# Trial functions and their exponents in a polarizability calculation

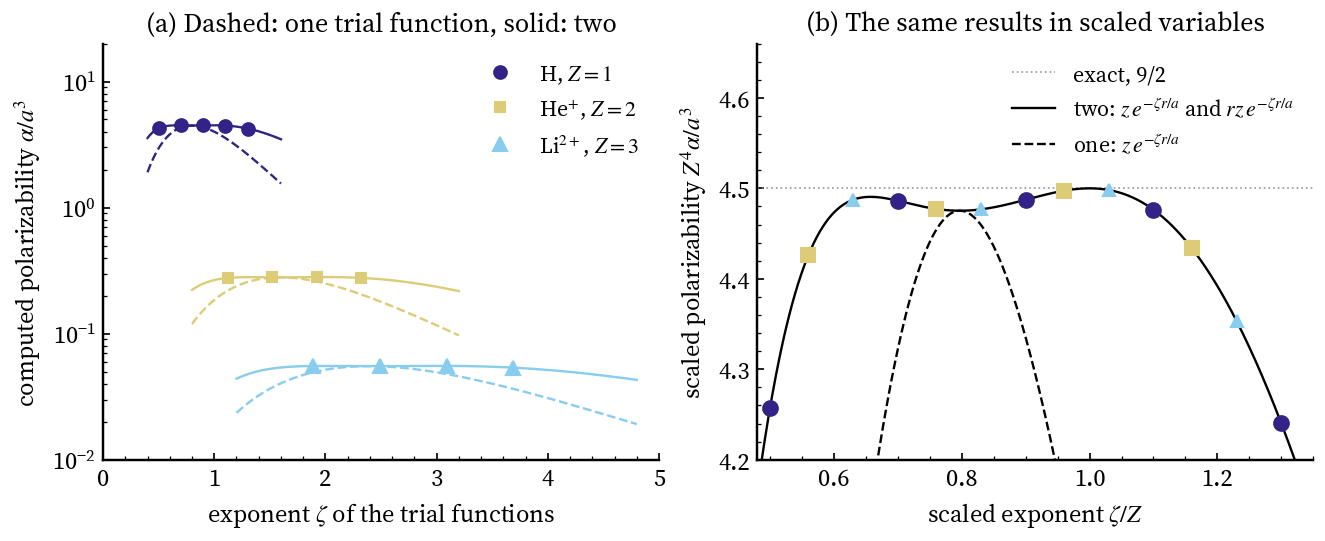

An electric field $F$ along $z$ distorts an atom and lowers its energy by $\tfrac12\alpha F^2$, where $\alpha$ is the polarizability. To calculate $\alpha$ we need the distortion of the wave function, and a variational method builds it from a few chosen trial functions. The figure shows this for a single nonrelativistic electron bound to a fixed nucleus of charge $Z$, with $a$ the Bohr radius.

Let $H_0$ be the Hamiltonian without the field, $\psi_0$ and $E_0$ its ground state and energy, and $V=eFz$ the coupling to the field. For any trial distortion $\phi$ of the kind used here,

$$-\tfrac12\alpha F^2\le 2\langle\phi|V|\psi_0\rangle+\langle\phi|H_0-E_0|\phi\rangle .$$

The first term rewards a shift of the electron along the force; the second charges for distorting the atom. Minimizing the right side gives the best estimate of $\alpha$ that the trial functions allow, and this estimate can never be too large. In panel (b), accordingly, both curves stay at or below the dotted line. Of two results, the higher is the better one, even when the exact value is unknown.

**What the settings do.** The amplitudes of the trial functions follow from linear equations. The exponent $\zeta$, which sets how fast the functions decay, must be supplied by the user. With one function the choice is delicate. At the height 4.4 in panel (b), about 2% below the exact value, the dashed arch is some 0.14 wide in $\zeta/Z$. The solid curve, with two functions, is about 0.64 wide at the same height. One extra function has made the calculation between four and five times as tolerant of a poor exponent.

It can also make the calculation exact. The true distortion is proportional to

$$\left(\frac aZ+\frac r2\right)z\,e^{-Zr/a},$$

which is a combination of the two trial functions, provided that their exponent matches. Compare the exponential in this formula with the place where the solid curve meets the dotted line.

**Where the second function does nothing.** Now find the top of the dashed arch. The solid curve touches it there, at the bottom of its own shallow dip. The contact follows from the choice of functions. A small change of $\zeta$ alters the first function by

$$\frac{\partial}{\partial\zeta}\,z\,e^{-\zeta r/a}=-\frac{r}{a}\,z\,e^{-\zeta r/a},$$

which is the second function apart from a constant factor. At the top of the arch, a small change of exponent brings no gain to first order. Mixing in a little of the second function is the same change, so it brings no gain either, and its best amplitude is zero.

This has a practical consequence. Suppose that we optimize the exponent with one function, keep it, and add the second function as a test of convergence. The result does not move. The slope of the solid curve is zero there too, so an optimizer guided by the slope would also stay put. Yet the gap to the dotted line is about a quarter of a labelled interval, or 0.025 in 4.5: an error of roughly 0.6%, which neither test reveals.

A finite step in the exponent does reveal it. The solid curve rises on both sides of the contact, and because the estimates are lower bounds, each rise is a real improvement. The direction of the step still matters. An uphill search that starts just to the left of the dip ends on the lower of the two hills; one that starts just to the right reaches the exact value. Several starting exponents are therefore a better safeguard than one carefully optimized start.

**Carrying the settings to another ion.** In panel (a) the three ions seem to need separate searches, since their curves lie at different exponents and heights. Panel (b) shows that one search is enough. A stronger nucleus shrinks the ground state by a factor $Z$, so a good exponent grows in proportion to $Z$, while the polarizability falls as $Z^{-4}$. In these variables the symbols of all three ions fall on one solid curve. To find the top of the dashed Li$^{2+}$ curve in panel (a), read the position of the arch in panel (b) and multiply by three.